# Adsorbate-induced stress on Ni(001): area strain and linear strain

**Lecturer.** Conventions first. A patch of Ni(001) has area $A_0$ unstrained and $A=A_0(1+e)$ strained, so $e$ is the *area* strain. Count everything per reference area $A_0$: the excess free energy $\psi$, the adatom number $\Gamma$ and the charge $q$ on the metal. At fixed temperature and fixed surroundings,

$$d\psi=f\,de+\mu\,d\Gamma+E\,dq .$$

Here $f$ is the surface stress, positive for tension, $\mu$ the chemical potential of the adsorbate and $E$ the electrode potential against a fixed reference. The face and the adlayers we discuss have fourfold symmetry, so $f$ is isotropic. Equal mixed derivatives of $\psi$ give

$$\left(\frac{\partial f}{\partial\Gamma}\right)_{e,q}=\left(\frac{\partial\mu}{\partial e}\right)_{\Gamma,q},\qquad
\left(\frac{\partial f}{\partial q}\right)_{e,\Gamma}=\left(\frac{\partial E}{\partial e}\right)_{\Gamma,q}.$$

**Student.** Where is the binding energy in that?

**Lecturer.** Leave out vibrations and entropy, and let $b$ be the energy released per added adatom, counted from a free atom. Then $\mu=-b$ and $\partial f/\partial\Gamma=-\partial b/\partial e$. If stretching strengthens the binding, adsorption lowers $f$.

**Student.** I would have used the adsorption equation for that.

**Lecturer.** That one governs the surface tension. At $e=0$, $\gamma=\psi-\mu\Gamma-Eq$, hence at fixed strain $d\gamma=-\Gamma\,d\mu-q\,dE$. No strain derivative appears in it.

Now the model for S, O or C on Ni(001). The adatoms form a square lattice at $q=0$, follow the substrate when it is stretched, and repel in pairs with energy $B/r^n$, $n>2$. Neither $B$ nor the energy of an isolated adatom on its site depends on strain. Call the repulsion energy per reference area $u$ at $e=0$, and let $\Delta f$ be the stress relative to the clean face.

For numbers, assume a substrate site spacing of 0.25 nm, $n=3$, and a repulsion energy of 0.1 eV per adatom at coverage $\theta=1/2$, the same for all three elements. Then $u$ = 0.128 J/m².

## The wrong attempt

**Student.** Here is my notebook page, which you have already stamped.

> **WRONG: do not use.**
>
> 1. A strain $e$ takes every distance from $r$ to $r(1+e)$.
> 2. The repulsion energy becomes $u(1+e)^{-n}$.
> 3. Its derivative at $e=0$ is the stress change: $\Delta f=-n\,u$, which is −0.385 N/m at $\theta=1/2$.

I don't see the problem. It even satisfies your Maxwell relation.

**Lecturer.** It does, and so would any smooth $\psi$. You differentiated one function in two orders. That checks the differentiation, while the function itself may be wrong.

## The symptom

**Student.** Then show me a failure that doesn't begin with "the book says".

**Lecturer.** Count forces. Keep just the nearest neighbours, at distance $d$. Each adatom has four, each pair is shared by two adatoms, and each adatom occupies an area $d^2$. So

$$u=\frac{2B}{d^{n+2}} .$$

Now cut the adlayer along a line between two columns. One pair crosses the cut per length $d$, and it pushes with force $nB/d^{n+1}$. What is the stress?

**Student.** Force per length, negative because it pushes:

$$\Delta f=-\frac{nB}{d^{n+2}}=-\frac n2\,u .$$

That's half of mine. Perhaps the neighbours you dropped supply the rest?

**Lecturer.** They can't rescue you. Your three lines apply to the nearest-neighbour model as they stand, and there they give $-nu$. The force count gives $-nu/2$ for the same model.

## The faulty line

**Student.** So which line is it?

**Lecturer.** Line 1. If every length grows by the factor $1+e$, the area grows by $(1+e)^2$. But $e$ was defined by $A=A_0(1+e)$.

**Student.** Then I rename it. Let my variable be the linear strain $\varepsilon$. The derivative is still $-nu$.

**Lecturer.** The derivative is correct, but it is no longer $f$. To first order $e=2\varepsilon$ when both axes stretch equally, so the work per reference area is $f\,de=2f\,d\varepsilon$. Therefore

$$\frac{d\psi}{d\varepsilon}=2f .$$

For the adlayer part, $2\Delta f=-nu$. You may use either strain, provided that the stress is divided out with the same one.

## The mended derivation

**Student.** Let me redo it with area strain. Lengths scale as the square root of area, so $r\to r(1+e)^{1/2}$. Each pair energy gains the factor $(1+e)^{-n/2}$, whatever the distance, and $\Gamma$ stays fixed because it is counted per reference area:

$$\psi_{\rm rep}(e)=u\,(1+e)^{-n/2},\qquad
\Delta f=\left.\frac{\partial\psi_{\rm rep}}{\partial e}\right|_{e=0}=-\frac n2\,u .$$

**Lecturer.** Good. And the dependence on coverage?

**Student.** For square adlayers $d\propto\theta^{-1/2}$. The energy per adatom goes as $d^{-n}\propto\theta^{n/2}$, and the number of adatoms as $\theta$. So

$$\Delta f\propto\theta^{\,1+n/2}.$$

My wrong version has the same exponent, so a logarithmic plot against coverage would not have exposed me.

The plot below shows $-\Delta f$ against $\theta$ for both versions, with $n=3$, a site spacing of 0.25 nm and a repulsion energy of 0.1 eV per adatom at $\theta=1/2$. The two lines are parallel, and mine lies higher by a factor of 2 at every coverage.

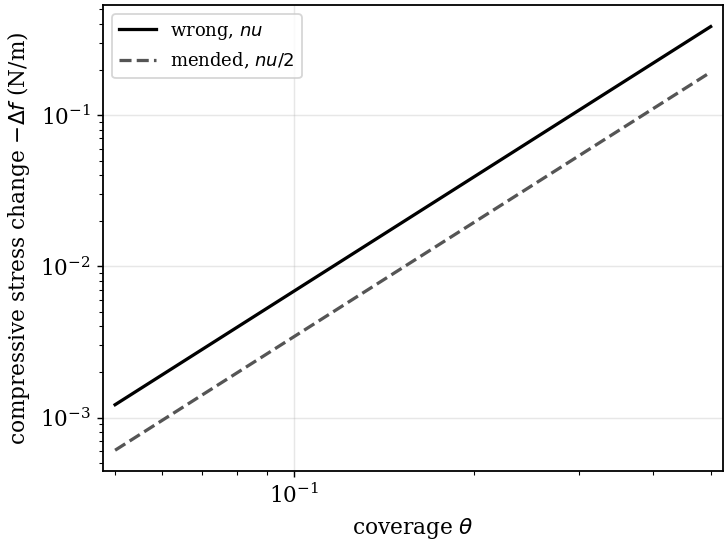

**Lecturer.** Right: the slip shifts that plot without changing its slope. Now use the Maxwell relation properly. Treat $\Gamma$ as continuous, with the adlayer square throughout.

**Student.** With $u\propto\Gamma^{1+n/2}$, the repulsive part of the chemical potential at $e=0$ is $\mu_{\rm rep}=(1+n/2)\,u/\Gamma$. Stretching multiplies it by $(1+e)^{-n/2}$, so

$$\frac{\partial\mu}{\partial e}=-\frac n2\left(1+\frac n2\right)\frac u\Gamma .$$

Integrating over $\Gamma$ from the clean face returns $-nu/2$. But the change of $\gamma$ is $u-\Gamma\mu_{\rm rep}$, which is also $-nu/2$. So why distinguish $f$ from $\gamma$ at all?

**Lecturer.** Because we froze the site energy. Let an isolated adatom have energy $v(e)$, which adds $v\Gamma$ to $\psi$. This adds $v'(0)\,\Gamma$ to $\Delta f$. In $\gamma$ it cancels, since $v\Gamma-\Gamma v=0$. The two changes agree here because the model sets $v'=0$.

## The size of the error

**Student.** And in numbers?

**Lecturer.** Two square adlayers on Ni(001), with the assumed parameters above:

| Adlayer of S, O or C | $\theta$ | $u$ (J/m²) | Mended $\Delta f$ (N/m) | Wrong $\Delta f$ (N/m) |
|---|---|---|---|---|
| p(2×2) | 1/4 | 0.0227 | −0.0340 | −0.0680 |
| c(2×2) | 1/2 | 0.128 | −0.192 | −0.385 |

At $\theta=1/2$ the wrong result is too compressive by 0.192 N/m.

**Student.** Would the crystal notice?

**Lecturer.** Take a free Ni(001) slab of thickness $h$ = 10 nm with the c(2×2) adlayer on both faces. Treat its interior as linear elastic bulk Ni, hold $\Delta f$ at its unstrained value, and leave out the strain dependence of the clean-surface stress. Measure the linear strain $\varepsilon$ from the relaxed clean slab. With no stress normal to the faces, $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$, and the in-plane stress is $Y\varepsilon$ with

$$Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The room-temperature values $C_{11}$ = 248.1 GPa and $C_{12}$ = 154.9 GPa, compiled by Blaschke, give $Y$ = 210 GPa. Force balance, $hY\varepsilon+2\Delta f=0$, yields

$$\varepsilon=-\frac{2\Delta f}{hY} .$$

**Student.** The mended stress gives a linear expansion of 1.83 × 10⁻⁴, and mine gives 3.67 × 10⁻⁴. And the 2 in that formula is the area factor again?

**Lecturer.** No, that 2 counts the faces. The area strain of the slab is $2\varepsilon$, or 3.67 × 10⁻⁴ to first order.

**Student.** So if I fitted the repulsion energy per adatom to a given stress, I'd get half the right value.

**Lecturer.** Yes, for S, O and C alike: within this model the factor 2 depends on neither $B$, $n$ nor $\theta$.